I infer the water diffusivity D and the hydrolysis rate constant k of two model glasses, one undoped and one fluorinated, from their state during polishing.

Each glass is a half-space whose surface recedes at constant speed V; x is depth below that surface, and primes denote d/dx. The mobile water concentration C is Cs at the surface and vanishes at depth. S is the intact fraction of the hydrolysable Si–O–Si bonds and tends to 1 at depth. For these bonds I assume a density n = 2 × 10¹⁹ cm⁻³ in both glasses. I take D and k constant and dS/dt = −kCS, with one water molecule used per bond and no recondensation.

Material approaches the surface at dx/dt = −V, so in the steady state

V S′ = kCS,  D C″ + V C′ = nkCS.

Substituting the first equation into the second and integrating from x to infinity gives

−D C′ = V[C + n(1 − S)].

My premise of little consumption is n(1 − S) ≪ C. Then C = Cs exp(−x/ℓ) with ℓ = D/V, and integrating the first equation gives

ln S = −A exp(−x/ℓ),  A = kCsD/V².

The fraction surviving to the surface is

S₀ = exp(−kCsD/V²).

Since 1 − S ≤ −ln S, the dropped term on these profiles is at most nA/Cs times the retained one.

My data are made up for this exercise:

Undoped: V = 2.0 nm/s, ℓ = 2.1 nm, Cs = 10²¹ cm⁻³, S₀ = 0.74
Fluorinated: V = 2.4 nm/s, ℓ = 2.6 nm, Cs = 1.3 × 10²¹ cm⁻³, S₀ = 0.21

I take independent standard errors: relative errors r(V) = 3 %, r(ℓ) = 8 % and r(Cs) = 10 %, and an absolute error σ = 0.02 in S₀.

With A = −ln S₀, survival and speed fix the product kCsD = AV². The water profile separates its factors:

D = Vℓ,  k = AV/(Csℓ).

To first order, using δA = −δS₀/S₀,

δD/D = δV/V + δℓ/ℓ,
δk/k = δV/V − δℓ/ℓ − δCs/Cs − δS₀/(AS₀).

Independent variances add, so

r(D)² = r(V)² + r(ℓ)²,
r(k)² = r(V)² + r(ℓ)² + r(Cs)² + [σ/(AS₀)]².

I obtain:

Undoped: A = 0.301, D = 4.2 nm²/s ± 8.5 %, k = 2.9 × 10⁻²² cm³/s ± 16 %
Fluorinated: A = 1.56, D = 6.2 nm²/s ± 8.5 %, k = 1.1 × 10⁻²¹ cm³/s ± 14 %

The bounds nA/Cs are 0.60 % and 2.4 %, consistent with my premise. Because D and k share V and ℓ, their relative errors have covariance r(V)² − r(ℓ)², giving a correlation coefficient of −0.44 for the fluorinated glass.

The product kCsD is 7.5 times larger in the fluorinated glass. Of this, a factor 1.3 comes from Cs, 1.5 from D and 3.9 from k. Adding the two values of r(k) in quadrature, I find that the logarithm of the rate-constant ratio is 1.35 ± 0.22. It lies 6.3 standard errors above zero, so the fluorinated model glass hydrolyses faster at equal water concentration. A calibration factor common to both Cs readings cancels in this ratio.

At fixed σ, the survival term σ/(AS₀) = σ exp(A)/A is smallest at A = 1, where it contributes 5.4 %. If k, Cs and D do not depend on speed, I reach that point at V = √(kCsD): 1.1 nm/s for the undoped glass and 3.0 nm/s for the fluorinated one.

Compared with the undoped glass, the fluorinated one must be polished 2.7 times as fast for the same fraction of bonds to survive. I plot S₀ = exp(−kCsD/V²) against V, holding k, Cs and D at each glass's values, so each curve passes through its data point by construction. The curves cross S₀ = 1/e at the two speeds where the survival term is smallest; my undoped reading lies above that level and my fluorinated reading below it.

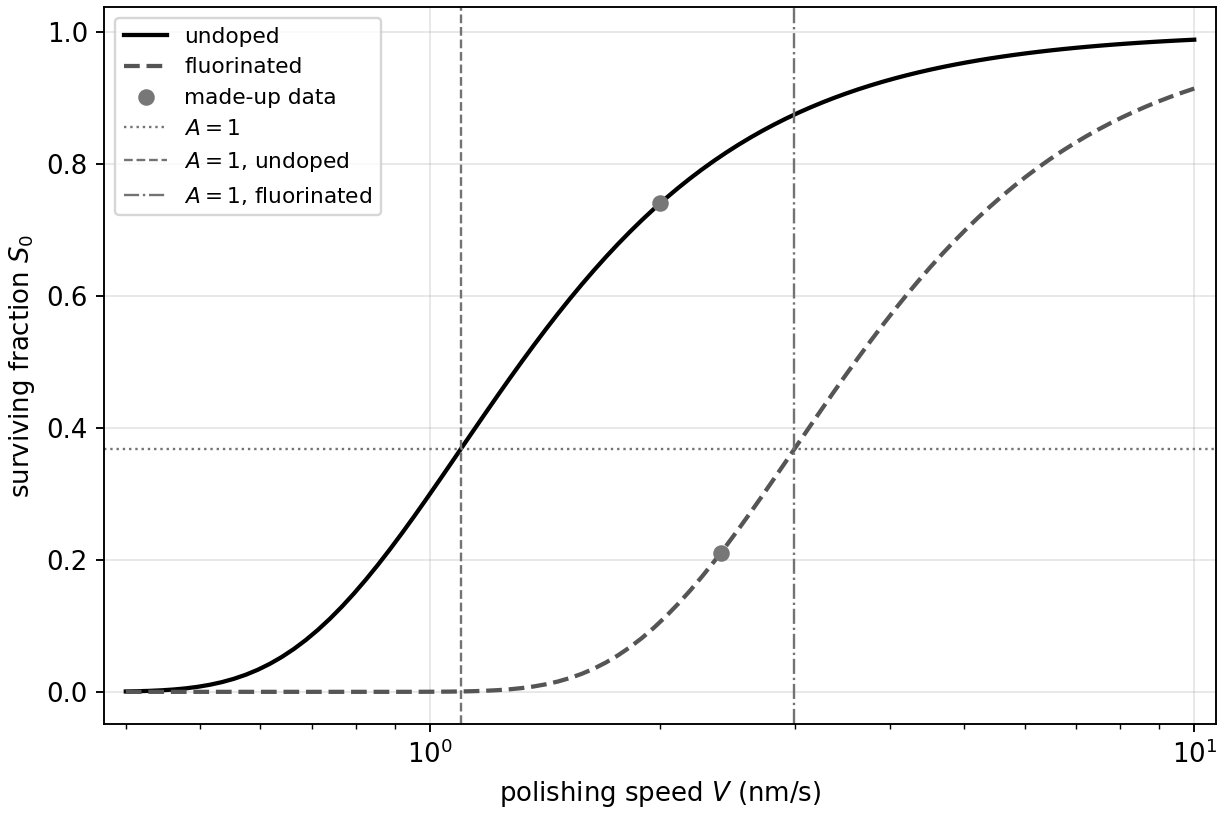

